\section*{Hydrogen inhibition of germanium growth from germane}

Hydrogen in the carrier gas occupies surface sites that germane needs. Let $p_{\mathrm H}$ and $p_{\mathrm G}$ be the partial pressures of H$_2$ and GeH$_4$ at the surface. If germane reacts on two free neighbouring sites, and hydrogen on the surface is in dissociative equilibrium with H$_2$, the growth rate $G$ and its order $n$ in hydrogen are
\begin{equation}
G=\frac{C\,p_{\mathrm G}}{\left(1+\sqrt{K p_{\mathrm H}}\right)^2},\qquad
n=-\frac{\sqrt{K p_{\mathrm H}}}{1+\sqrt{K p_{\mathrm H}}} .
\end{equation}
The problems below derive both formulas, extract $K$ from two growth rates, find the condition for the equilibrium premise, and treat growth in nitrogen with a little hydrogen.

\textbf{Conventions.} A site is either free or holds one hydrogen atom. The fractions of free and occupied sites are $\theta_*$ and $\theta_{\mathrm H}$, with $\theta_*+\theta_{\mathrm H}=1$. Germanium-containing intermediates are short-lived, so their share of the sites is set to zero. Gases are ideal and nitrogen does not adsorb. Rate constants count events per surface site and per unit time; the number of neighbour pairs per site is absorbed in them. The constant $K$ has the unit of inverse pressure and refers to the adsorption of one H$_2$ molecule as two atoms. We abbreviate $s=\sqrt{K p_{\mathrm H}}$.

\subsection*{Problem 1. How often are two neighbouring sites free?}

Adsorbed hydrogen atoms do not interact with each other, apart from the rule of one atom per site. They are in equilibrium with H$_2$ at temperature $T$. Find $\theta_*$ and the probability $P_{**}$ that two given neighbouring sites are both free.

\textbf{Solution.} Give a free site the statistical weight 1. An occupied site has the weight $q_{\mathrm H}\,e^{\mu_{\mathrm H}/k_{\mathrm B}T}$, where $q_{\mathrm H}$ is the partition function of one adsorbed atom and $\mu_{\mathrm H}$ its chemical potential. The reaction $\mathrm{H_2}+2*\rightleftharpoons 2\mathrm H*$ is in equilibrium when
\begin{equation}
2\mu_{\mathrm H}=\mu_{\mathrm{H_2}}=\mu^\circ+k_{\mathrm B}T\ln\frac{p_{\mathrm H}}{p^\circ}.
\end{equation}
Here $\mu^\circ$ is the chemical potential of the gas at the reference pressure $p^\circ$. The square of the occupied weight is therefore proportional to the hydrogen pressure:
\begin{equation}
\left(q_{\mathrm H}e^{\mu_{\mathrm H}/k_{\mathrm B}T}\right)^2=K p_{\mathrm H},\qquad
K=\frac{q_{\mathrm H}^2}{p^\circ}\,e^{\mu^\circ/k_{\mathrm B}T}.
\end{equation}
So the occupied weight is $s$. The square root comes from the splitting of one molecule into two atoms. For a single site the weights add up to $1+s$, which gives
\begin{equation}
\theta_*=\frac{1}{1+s},\qquad \theta_{\mathrm H}=\frac{s}{1+s}.
\end{equation}
A pair of sites has four states: both free, the left one occupied, the right one occupied, and both occupied. Without interaction their weights are $1$, $s$, $s$ and $s^2$, with the sum $(1+s)^2$. The free pair contributes the weight 1, hence
\begin{equation}
P_{**}=\frac{1}{(1+s)^2}=\theta_*^2 .
\end{equation}
The pair probability factorises because the weights do.

\subsection*{Problem 2. From free pairs to the growth rate}

Germane reacts irreversibly on a free pair, and each reaction adds one Ge atom to the crystal. On a hydrogen-free surface there are $k_{\mathrm G}p_{\mathrm G}$ such reactions per site and unit time. One added atom per site raises the surface by a thickness $h$. Find $G$, its limits at low and high hydrogen pressure, and the pressure at which hydrogen halves the growth rate.

\textbf{Solution.} A reaction needs a free pair, so the hydrogen-free rate is multiplied by $P_{**}$. Multiplication by $h$ turns reactions per site into thickness per time:
\begin{equation}
G=h\,k_{\mathrm G}p_{\mathrm G}P_{**}=\frac{C p_{\mathrm G}}{(1+s)^2},\qquad C=h\,k_{\mathrm G}.
\end{equation}
The constant $C$ depends on temperature but not on the two pressures. At fixed hydrogen pressure, growth is first order in germane.

For small $s$ we expand the denominator:
\begin{equation}
G\simeq C p_{\mathrm G}\left(1-2\sqrt{K p_{\mathrm H}}\right).
\end{equation}
The loss starts with the square root of the hydrogen pressure. Its slope with respect to $p_{\mathrm H}$ grows without bound as $p_{\mathrm H}\to0$, so the first trace of hydrogen costs more growth per pascal than any later addition.

For large $s$ the 1 in the denominator drops out:
\begin{equation}
G\simeq\frac{C p_{\mathrm G}}{K p_{\mathrm H}} .
\end{equation}
In this limit the growth rate depends on the ratio of germane to hydrogen. Raising both partial pressures by the same factor leaves it unchanged.

The rate is halved when $(1+s)^2=2$, that is at $s=\sqrt2-1$. The corresponding pressure is
\begin{equation}
p_{1/2}=\frac{(\sqrt2-1)^2}{K}=\frac{3-2\sqrt2}{K}.
\end{equation}
With $Kp_{1/2}=0.172$, half the growth is lost well before half the sites are occupied: the coverage at this point is $\theta_{\mathrm H}=0.293$. Two sites must be free together, which makes the rate fall faster than the fraction of free sites.

\subsection*{Problem 3. The order in hydrogen}

The local order is defined at fixed temperature and germane pressure by
\begin{equation}
n=\left(\frac{\partial\ln G}{\partial\ln p_{\mathrm H}}\right)_{T,p_{\mathrm G}} .
\end{equation}
Derive $n$ and its bounds. How does it change if the reaction needs $m$ free sites instead of two? What does an order obtained from two distant pressures mean?

\textbf{Solution.} The logarithm of the growth rate is $\ln(C p_{\mathrm G})-2\ln(1+s)$. Because $s$ is proportional to $p_{\mathrm H}^{1/2}$, we have $\partial s/\partial\ln p_{\mathrm H}=s/2$. The chain rule gives
\begin{equation}
n=-\frac{2}{1+s}\cdot\frac{s}{2}=-\frac{s}{1+s}=-\theta_{\mathrm H}.
\end{equation}
The factor 2 from the site pair cancels the factor $1/2$ from dissociation. The order is thus minus the hydrogen coverage. For every finite positive pressure $0<\theta_{\mathrm H}<1$, and so $-1<n<0$. The bounds are approached at low pressure ($n\to0$) and at high pressure ($n\to-1$). At $Kp_{\mathrm H}=1$ the order is $-1/2$.

If $m$ sites must be free, the independent weights of Problem 1 give a growth rate proportional to $(1+s)^{-m}$. The same differentiation then yields
\begin{equation}
n_m=-\frac m2\,\theta_{\mathrm H}.
\end{equation}
The high-pressure limit $-m/2$ therefore reveals the number of sites, within this class of models.

Two growth rates $G_a$ and $G_b$ at the pressures $p_a<p_b$ define the two-point order
\begin{equation}
\bar n=\frac{\ln(G_b/G_a)}{\ln(p_b/p_a)}
=\frac{1}{\ln(p_b/p_a)}\int_{\ln p_a}^{\ln p_b} n\;\mathrm d\ln p_{\mathrm H}.
\end{equation}
It is the average of the local order on a logarithmic pressure axis. The local order falls steadily with pressure, since
\begin{equation}
\frac{\partial n}{\partial\ln p_{\mathrm H}}=-\frac{s}{2(1+s)^2}<0 .
\end{equation}
Hence $\bar n$ lies between the local orders at the two ends, and it is no property of either end.

\subsection*{Problem 4. Finding $K$ and $C$ from two growth rates}

A model germanium surface at 400\,$^\circ$C is exposed to a germane pressure of 1 Pa. Two made-up readings are $G_1=0.0045$ nm/s at $p_1=2500$ Pa of hydrogen and $G_2=0.002$ nm/s at $p_2=10000$ Pa. Find $K$ and $C$.

\textbf{Solution.} Take the inverse square root of the growth law:
\begin{equation}
\frac{1}{\sqrt G}=\frac{1+\sqrt K\sqrt{p_{\mathrm H}}}{\sqrt{C p_{\mathrm G}}}.
\end{equation}
A plot of $G^{-1/2}$ against $p_{\mathrm H}^{1/2}$ is a straight line, and the ratio of slope to intercept is $\sqrt K$. Two readings fix the line. With $\rho=\sqrt{G_1/G_2}$ we have
\begin{equation}
\rho\left(1+\sqrt{Kp_1}\right)=1+\sqrt{Kp_2}
=1+\sqrt{Kp_1}\,\sqrt{\frac{p_2}{p_1}} .
\end{equation}
Collecting the terms with $\sqrt{Kp_1}$ and squaring gives
\begin{equation}
K=\frac1{p_1}\left(\frac{\rho-1}{\sqrt{p_2/p_1}-\rho}\right)^2 .
\end{equation}
A finite positive solution for $\sqrt{Kp_1}$ requires $1<\rho<\sqrt{p_2/p_1}$. This restates that the two-point order must lie between 0 and $-1$. Readings outside this window contradict the model.

Here $\rho=1.50$ and $\sqrt{p_2/p_1}=2$, so the window is respected. The result is $K=0.400$ kPa$^{-1}$. The first reading then gives the hydrogen-free growth rate,
\begin{equation}
C p_{\mathrm G}=G_1\left(1+\sqrt{Kp_1}\right)^2=0.0180\ \mathrm{nm/s},
\end{equation}
and $C=0.0180$ nm\,s$^{-1}$\,Pa$^{-1}$. Both constants belong to this model surface at this temperature.

\subsection*{Problem 5. Hydrogen brought by germane itself}

Each germane molecule delivers four hydrogen atoms. They too occupy sites until they desorb as H$_2$, which the carrier gas sweeps away. Let $k_{\mathrm a}p_{\mathrm H}\theta_*^2$ be the number of H$_2$ molecules adsorbed per site and unit time, and $k_{\mathrm d}\theta_{\mathrm H}^2$ the number desorbed. Surface hops are fast enough to keep the site occupations independent. Growth neither buries hydrogen nor changes the number of sites. Find the steady growth rate and the condition under which the equilibrium law is recovered.

\textbf{Solution.} Without germane, adsorption balances desorption, so $(\theta_{\mathrm H}/\theta_*)^2=k_{\mathrm a}p_{\mathrm H}/k_{\mathrm d}$. Comparison with Problem 1 identifies $K=k_{\mathrm a}/k_{\mathrm d}$. With germane, the balance of hydrogen atoms reads
\begin{equation}
2k_{\mathrm a}p_{\mathrm H}\theta_*^2+4k_{\mathrm G}p_{\mathrm G}\theta_*^2=2k_{\mathrm d}\theta_{\mathrm H}^2 .
\end{equation}
Both supply terms need two free sites and carry the same factor $\theta_*^2$. Division by $2k_{\mathrm d}\theta_*^2$ therefore solves the balance at once. With $z=\theta_{\mathrm H}/\theta_*$,
\begin{equation}
z^2=K\left(p_{\mathrm H}+p_{\mathrm x}\right),\qquad
p_{\mathrm x}=\frac{2k_{\mathrm G}p_{\mathrm G}}{k_{\mathrm a}}
=\frac{2\,C p_{\mathrm G}}{h\,k_{\mathrm d}K}.
\end{equation}
Germane acts like an additional hydrogen pressure $p_{\mathrm x}$, proportional to its own pressure. The growth rate keeps its form:
\begin{equation}
G=\frac{C p_{\mathrm G}}{(1+z)^2}.
\end{equation}
It reduces to the equilibrium law when $p_{\mathrm x}/p_{\mathrm H}\to0$, that is, when H$_2$ adsorption supplies far more hydrogen than germane does. A low hydrogen pressure by itself works against this condition.

Differentiation at fixed temperature gives the orders in hydrogen and in germane:
\begin{equation}
n_{\mathrm H}=-\frac{z}{1+z}\,\frac{p_{\mathrm H}}{p_{\mathrm H}+p_{\mathrm x}},\qquad
n_{\mathrm G}=1-\frac{z}{1+z}\,\frac{p_{\mathrm x}}{p_{\mathrm H}+p_{\mathrm x}} .
\end{equation}
Their sum is $1/(1+z)=\theta_*$. Measuring both orders thus yields the fraction of free sites without knowledge of $p_{\mathrm x}$. As $p_{\mathrm x}$ becomes important, the inhibition moves from the hydrogen order into the germane order, which drops below 1.

\subsection*{Problem 6. Hydrogen and the activation energy}

Return to the equilibrium law. In a narrow temperature interval let $C\propto e^{-E_{\mathrm G}/k_{\mathrm B}T}$ and $K\propto e^{q/k_{\mathrm B}T}$, where $q>0$ is an energy per adsorbed H$_2$ molecule. Find the apparent activation energy $E=k_{\mathrm B}T^2\,\partial\ln G/\partial T$ at fixed partial pressures.

\textbf{Solution.} The prefactor $C$ contributes $E_{\mathrm G}$. For the equilibrium constant, $k_{\mathrm B}T^2\,\partial\ln K/\partial T=-q$, and since $s\propto K^{1/2}$ this means $k_{\mathrm B}T^2\,\partial s/\partial T=-qs/2$. The term $-2\ln(1+s)$ in $\ln G$ therefore adds $qs/(1+s)$:
\begin{equation}
E=E_{\mathrm G}+q\,\frac{s}{1+s}=E_{\mathrm G}+q\,\theta_{\mathrm H}=E_{\mathrm G}-q\,n .
\end{equation}
Heating speeds up the germane reaction and also frees sites. The second effect scales with the hydrogen coverage, so the same surface shows a larger activation energy in more hydrogen. The relative change of the growth rate per kelvin is $E/(k_{\mathrm B}T^2)$.

\subsection*{Problem 7. Growth at 400\,$^\circ$C in nitrogen with 1 percent hydrogen}

The model surface of Problem 4 now grows at the same temperature and germane pressure in nitrogen with 1 percent hydrogen, at a total pressure of 10000 Pa. Assumed parameters are the thickness per added atom and site, $h=0.14$ nm, the desorption constant $k_{\mathrm d}=200$ s$^{-1}$, and the energies $E_{\mathrm G}=1.0$ eV and $q=1.2$ eV. Find the growth rate, the order in hydrogen and the temperature sensitivity. Compare them with the second reading of Problem 4, and check the equilibrium premise.

\textbf{Solution.} The hydrogen partial pressure is the mole fraction times the total pressure, $p_{\mathrm H}=100$ Pa. With $K$ from Problem 4, $s=0.200$. The formulas of Problems 1, 2, 3 and 6 give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Hydrogen partial pressure (Pa) & 100 & 10000 \\
\hline
$s=\sqrt{Kp_{\mathrm H}}$ & 0.200 & 2 \\
Free-pair probability $P_{**}$ & 0.694 & 0.111 \\
Growth rate $G$ (nm/s) & 0.0125 & 0.002 \\
Order $n$ in hydrogen & $-0.167$ & $-0.667$ \\
Apparent activation energy $E$ (eV) & 1.20 & 1.80 \\
Change of $G$ per kelvin (percent) & 3.07 & 4.61 \\
\hline
\end{tabular}
\end{center}

The dilute mixture grows faster by a factor of 6.25. The two-point order between the columns is $\bar n=-0.398$, which lies between the two local orders, as Problem 3 requires. For small changes around the dilute mixture the local order applies. For a doubling of the hydrogen content we use the full law, which multiplies the growth rate by 0.875.

Now check the premise. Problem 5 gives $p_{\mathrm x}=3.21$ Pa, so germane supplies a fraction $p_{\mathrm x}/(p_{\mathrm H}+p_{\mathrm x})=0.0311$ of the adsorbing hydrogen. Including it changes the growth rate to 0.0124 nm/s and the order to $-0.164$. The growth rate shifts by less than one percent, and the equilibrium law holds to that accuracy for the assumed parameters. At the pressures of the two readings, $p_{\mathrm x}$ is below one percent of $p_{\mathrm H}$, which supports the use of the equilibrium law in Problem 4.

Finally, shut off the hydrogen and keep the total pressure with nitrogen. The equilibrium law would predict the hydrogen-free rate of 0.0180 nm/s. The balance of Problem 5 retains $z=\sqrt{Kp_{\mathrm x}}=0.0359$ and gives 0.0168 nm/s. Removing the last 1 percent of hydrogen thus raises the growth rate by a factor of 1.35, and the hydrogen from germane sets the remaining inhibition.

The plot below shows the growth rate against the hydrogen partial pressure for the equilibrium law and for the balance of Problem 5, at 400\,$^\circ$C and a germane pressure of 1 Pa, with $h=0.14$ nm and $k_{\mathrm d}=200$ s$^{-1}$. The curves nearly coincide at the two readings and separate towards low pressure. Below $p_{\mathrm x}$ the balance levels off near 0.0168 nm/s, while the equilibrium law keeps rising towards 0.0180 nm/s.

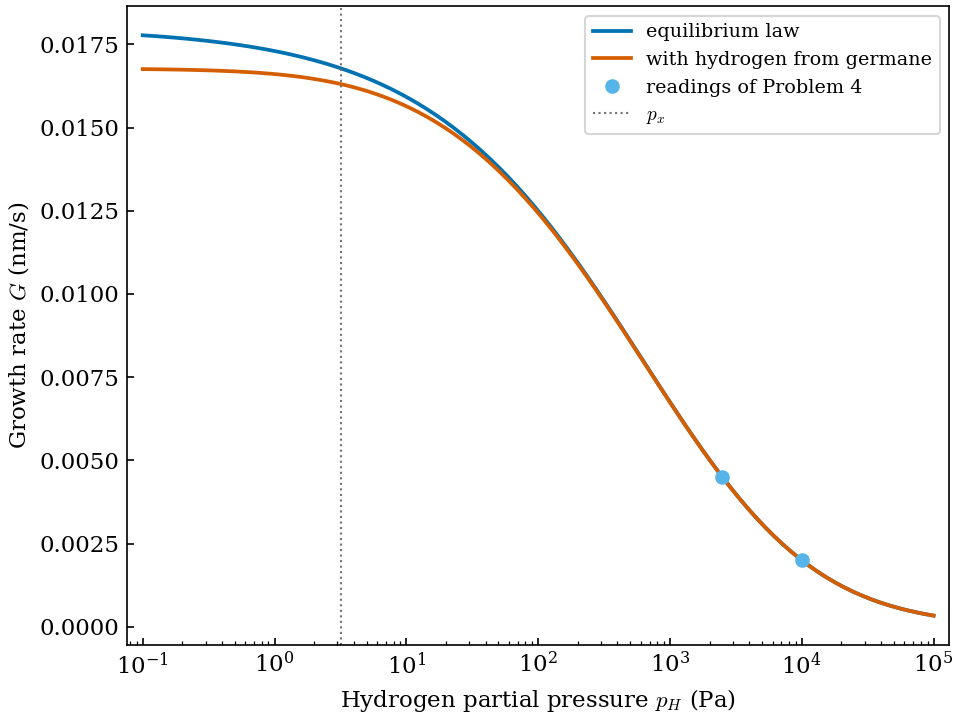

